Sand time in a binary electrolyte: when a plated surface runs out of cations

A planar cathode takes metal ions from a still solution at constant current density. The ions at its surface are used up at a definite time τ, the Sand time. This guide derives τ, shows why the moment matters for the shape of the deposit, and ends with a copper sulfate bath. At each "Predict", cover the lines below it and commit to an answer before reading on.

1. Premises and conventions

The coordinate x is zero at the cathode and grows into the electrolyte. J > 0 is the magnitude of the cathodic current density. Positive charge moves towards the cathode, so the current density along +x is −J. Fluxes N₊ and N₋ are molar and count as positive along +x.

P1. The salt is fully dissociated into one kind of cation, with charge number z, and one kind of anion, with charge number −w, where z and w are positive. No other ions are present.

P2. Ions move by diffusion and migration. There is no convection. The solution is dilute and ideal, the temperature T is uniform, and the ion diffusivities D₊ and D₋ are constant. The Nernst–Einstein relation then fixes the mobilities.

P3. The solution is electrically neutral up to the cathode: z c₊ = w c₋. Write c for c₊, so that c₋ = z c/w.

P4. The whole current at the cathode deposits the cation as metal. Anions neither react there nor enter the metal.

P5. The cathode is flat, and its displacement during plating is neglected. The electrolyte fills x > 0.

P6. At t = 0 the cation concentration is c₀ everywhere. From then on J is constant.

A seventh premise, which links depletion to dendrites, is added in section 6.

2. Removing the electric field

Let φ be the electric potential, F the Faraday constant and R the gas constant. Define g = (F/RT) ∂φ/∂x. The Nernst–Planck equations for the two ions are

N₊ = −D₊ (∂c/∂x + z c g)
N₋ = −D₋ (z/w) (∂c/∂x − w c g).

The current density is the charge carried by both fluxes:

F (z N₊ − w N₋) = −J.

Is this J the same at every x? Multiply the two conservation laws by z and w and subtract. Neutrality makes the time derivative of z c₊ − w c₋ vanish, so ∂(z N₊ − w N₋)/∂x = 0. The current density is uniform in x.

Predict: the cation moves by diffusion and by migration. After the field has been eliminated, which quantities should multiply ∂c/∂x and J in N₊?

Insert the fluxes into the current equation:

J/(zF) = (D₊ − D₋) ∂c/∂x + (zD₊ + wD₋) c g.

Solve for the field term:

c g = [J/(zF) − (D₊ − D₋) ∂c/∂x] / (zD₊ + wD₋).

Put this into N₊. The terms in ∂c/∂x combine to

−D₊ [1 − z(D₊ − D₋)/(zD₊ + wD₋)] ∂c/∂x = −D₊ [(z + w)D₋/(zD₊ + wD₋)] ∂c/∂x.

With the two definitions

D = (z + w) D₊D₋ / (zD₊ + wD₋)   (ambipolar diffusivity)
t₊ = zD₊ / (zD₊ + wD₋)   (cation transference number)

the cation flux becomes

N₊ = −D ∂c/∂x − t₊ J/(zF).   (1)

So the answer is D for the gradient and t₊/(zF) for the current, with a minus sign because the current runs towards the cathode. In a uniform solution ∂c/∂x = 0, and (1) says that cations carry the fraction t₊ of the current. This is the meaning of the transference number.

3. The diffusion problem

Cation conservation reads ∂c/∂t = −∂N₊/∂x. In (1), D, t₊ and J do not depend on x, so the current term −t₊ J/(zF) drops out of the derivative:

∂c/∂t = D ∂²c/∂x².   (2)

The current term has left the differential equation; the field still acts through D.

Predict: has the current term left the problem altogether? Think about what the cathode demands and what this term delivers.

By P4 the anion flux vanishes at x = 0. The current equation then gives N₊(0,t) = −J/(zF): cations carry the whole current at the surface. Equation (1) shows that the current term supplies the part t₊ of this flux. The gradient term, which is diffusion with the ambipolar D, has to supply the rest:

D ∂c/∂x at x = 0 equals (1 − t₊) J/(zF) = q.   (3)

Here q is a name for the diffusive supply per area and time. The current term therefore survives in the boundary condition, through the factor 1 − t₊.

It is convenient to follow the depletion u = c₀ − c. It obeys

∂u/∂t = D ∂²u/∂x²
−D ∂u/∂x = q at x = 0
u = 0 at t = 0
u → 0 as x → ∞.

4. Solving it through the flux

Predict: the surface value of u is unknown, but the surface value of its flux is known and constant. Which quantity would be the easier one to solve for first?

The flux v = −D ∂u/∂x is the easier one. Differentiating the diffusion equation for u with respect to x shows that v obeys the same equation, ∂v/∂t = D ∂²v/∂x². Its conditions are v = q at x = 0, v = 0 at t = 0 for x > 0, and v → 0 far away.

The conditions on v contain no length and no time. Try a function of the single combination η = x/(2√(Dt)), in the form v = q f(η). The derivatives are

∂v/∂t = −q f′(η) η/(2t)
∂²v/∂x² = q f″(η)/(4Dt).

The diffusion equation becomes

f″ + 2η f′ = 0.

One integration gives f′ = A exp(−η²) with a constant A. The conditions f(0) = 1 and f(∞) = 0 select the complementary error function:

f(η) = erfc(η) = (2/√π) ∫ from η to ∞ of exp(−s²) ds.

Hence

v(x,t) = q erfc(x/(2√(Dt))).   (4)

Since u vanishes far away, u is recovered by integrating v/D from x to ∞. Integration by parts gives ∫ from η to ∞ of erfc(s) ds = exp(−η²)/√π − η erfc(η), and therefore

u(x,t) = q [2 √(t/(πD)) exp(−x²/(4Dt)) − (x/D) erfc(x/(2√(Dt)))].   (5)

This u satisfies every condition of section 3. For the differential equation, differentiate the integral of v/D in time: ∂u/∂t is the integral of ∂²v/∂x² from x to ∞, which is −∂v/∂x = D ∂²u/∂x².

Could a second solution exist? Let r be the difference of two solutions that, with their derivatives, decay fast enough at infinity for the following integrals to converge and the boundary term there to vanish. Then r starts at zero and has zero flux at x = 0. Multiplying its diffusion equation by r and integrating by parts gives

d/dt ∫ (r²/2) dx = −D ∫ (∂r/∂x)² dx ≤ 0.

The integral on the left is never negative, starts at zero and cannot grow. So r = 0, and (5) is the solution in this class.

Predict: how much salt, counted as moles of cation per cathode area, is missing from the solution at time t?

The diffusive flux q has been drawn for a time t, so the answer must be q t. Integrating (5) over x from 0 to ∞ gives the same amount. The metal deposited is Jt/(zF), which is larger than q t by the factor 1/(1 − t₊). Migration from far away supplies the difference.

5. The Sand time

At x = 0, equation (5) gives u = 2q √(t/(πD)), so

c(0,t) = c₀ − 2 [(1 − t₊) J/(zF)] √(t/(πD)).   (6)

Before setting this to zero, check where depletion occurs first. By (4), ∂c/∂x = v/D = (q/D) erfc(x/(2√(Dt))), which is positive at every finite x. The concentration is therefore lowest at the cathode, and the first zero appears there.

Set c(0,τ) = 0 and solve for √τ:

√τ = √(πD) z F c₀ / [2 J (1 − t₊)].

Both sides are positive, so squaring gives

τ = πD [z F c₀ / (2 J (1 − t₊))]².   (7)

This is the Sand time for a binary electrolyte.

Predict: the current density is doubled. What happens to τ, and what happens to the charge per area passed up to τ?

Since τ is proportional to 1/J², it falls to one quarter. The charge Jτ is proportional to 1/J, so it falls to one half. The product J√τ does not change.

Predict: at what fraction of τ has the surface concentration dropped to half of c₀?

Equations (6) and (7) combine to c(0,t)/c₀ = 1 − √(t/τ). Half the concentration is left at t = τ/4. The first half of the surface concentration takes one quarter of the time, and the second half takes the other three quarters.

6. From depletion to dendrites

What breaks at τ? At the cathode N₋ = 0, and the anion equation of section 2 then gives w c g = ∂c/∂x. Condition (3) fixes ∂c/∂x at q/D. The potential gradient at the surface is therefore

∂φ/∂x = (RT/F) q / [w D c(0,t)].

It diverges as c(0,t) goes to zero. Beyond τ, equation (6) would demand a negative concentration. The neutral, planar model with constant J has no physical solution after τ.

Depletion also changes how a bump on the surface is treated. Suppose that the cathode has reached c = 0 and is kept there at every point. Let the surface have the profile x = h cos(ky), where y runs along the cathode, k is a wave number and h > 0 is small enough to keep terms of first order in h.

Use three further simplifications. The undisturbed concentration is linear, c = Gx with G > 0, over the distance 1/k. The disturbance of c is quasi-steady, so it obeys Laplace's equation. Surface tension is left out.

Predict: do the crests of this profile receive more metal than the troughs, or less?

The disturbance has to decay away from the cathode and to restore c = 0 on the bumpy surface. To first order in h this gives

c = G [x − h exp(−kx) cos(ky)].

On the surface x = h cos(ky) the two terms in the bracket cancel to first order. The normal gradient there is, to the same order,

∂c/∂x = G [1 + k h cos(ky)].

The anion flux through the surface is zero at every point, so the argument behind (3) holds locally: the deposition flux is D/(1 − t₊) times the normal gradient. Crests, where cos(ky) = 1, receive more metal than troughs.

Let Ω be the molar volume of the deposit. The mean surface advances at the speed V = ΩDG/(1 − t₊), and the bump height follows

dh/dt = V k h.   (8)

Since V and k are positive, h grows exponentially while V is constant. Compare this with a cathode on which the deposition flux is the same at every point. Crests and troughs then advance together, and to first order h stays constant.

This comparison motivates the last premise.

P7. Deposition is taken as uniform along the cathode until the surface is depleted. The onset of dendrites is identified with the moment of depletion.

With P7, the time τ in (7) is the estimate of the onset time of dendrites. P1 to P6 prove the depletion time. The step from depletion to dendrites rests on P7. Equation (8) supports it by showing that a depleted surface amplifies small bumps, but it does not predict the shape that they grow into.

7. Illustration: copper sulfate without acid

Take a solution of copper sulfate with c₀ = 100 mol/m³, which is 0.1 mol/L, and plate at J = 10 mA/cm². Without acid the model has two ions, Cu²⁺ and SO₄²⁻, so z = w = 2. The ion diffusivities are assumed parameters of the model: D₊ = 5 × 10⁻¹⁰ m²/s and D₋ = 8 × 10⁻¹⁰ m²/s. The results below are those of this model bath.

Predict: the assumed anion is the faster ion. Is t₊ above or below one half?

For z = w the definition reduces to t₊ = D₊/(D₊ + D₋), which is below one half when D₋ > D₊. The steps are:

Transference number: t₊ = 0.385
Ambipolar diffusivity: D = 6.15 × 10⁻¹⁰ m²/s
Diffusive supply from (3): q = 3.19 × 10⁻⁴ mol/(m² s)
Sand time from (7): τ = 47.5 s

Leaving out the factor 1 − t₊ while keeping the same D would give 18.0 s. This is too short, because it makes ambipolar diffusion supply the part of the cation flux that the current term in (1) already brings.

How deep must the solution be for the premise of an unbounded electrolyte to serve? At t = τ, equation (5) gives u/c₀ = exp(−η²) − √π η erfc(η). At η = 2, which is the distance 4√(Dτ) = 0.684 mm from the cathode, the concentration has dropped by 0.17 % of c₀.

Equation (5) gives the concentration profiles c = c₀ − u, plotted here at four times up to τ for c₀ = 100 mol/m³, J = 10 mA/cm² and the assumed diffusivities. All curves leave the cathode with the same slope, as (3) demands, while the surface concentration falls to zero at t = τ. At the marked distance 4√(Dτ), even the last curve is almost back at c₀.

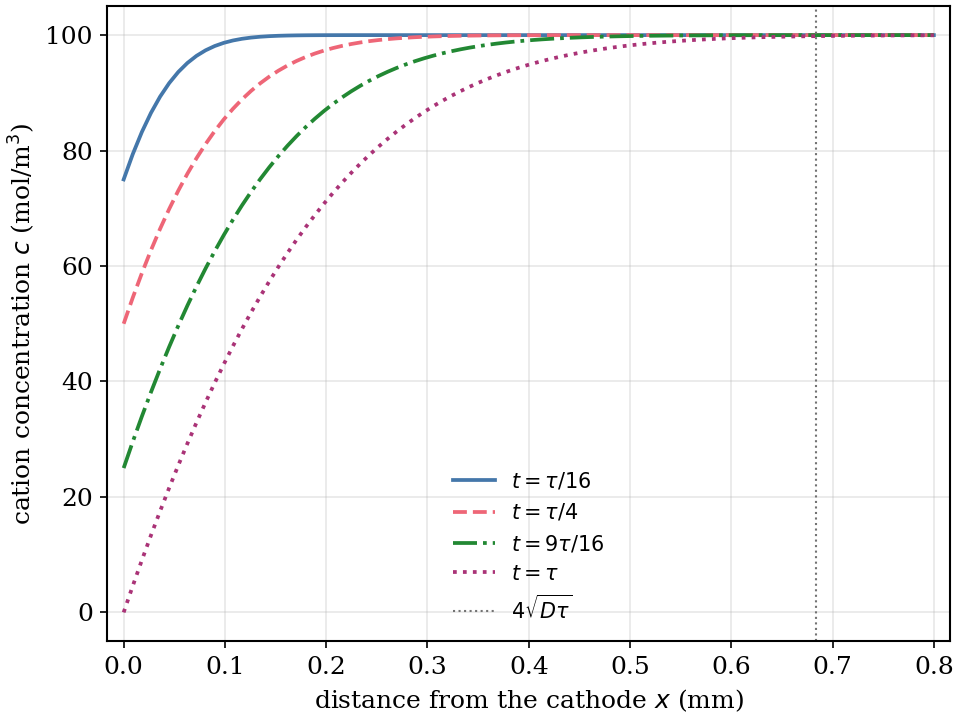

Under P1 to P7 and the assumed diffusivities, the estimated onset of dendrites in this bath is 47.5 s after the current is switched on.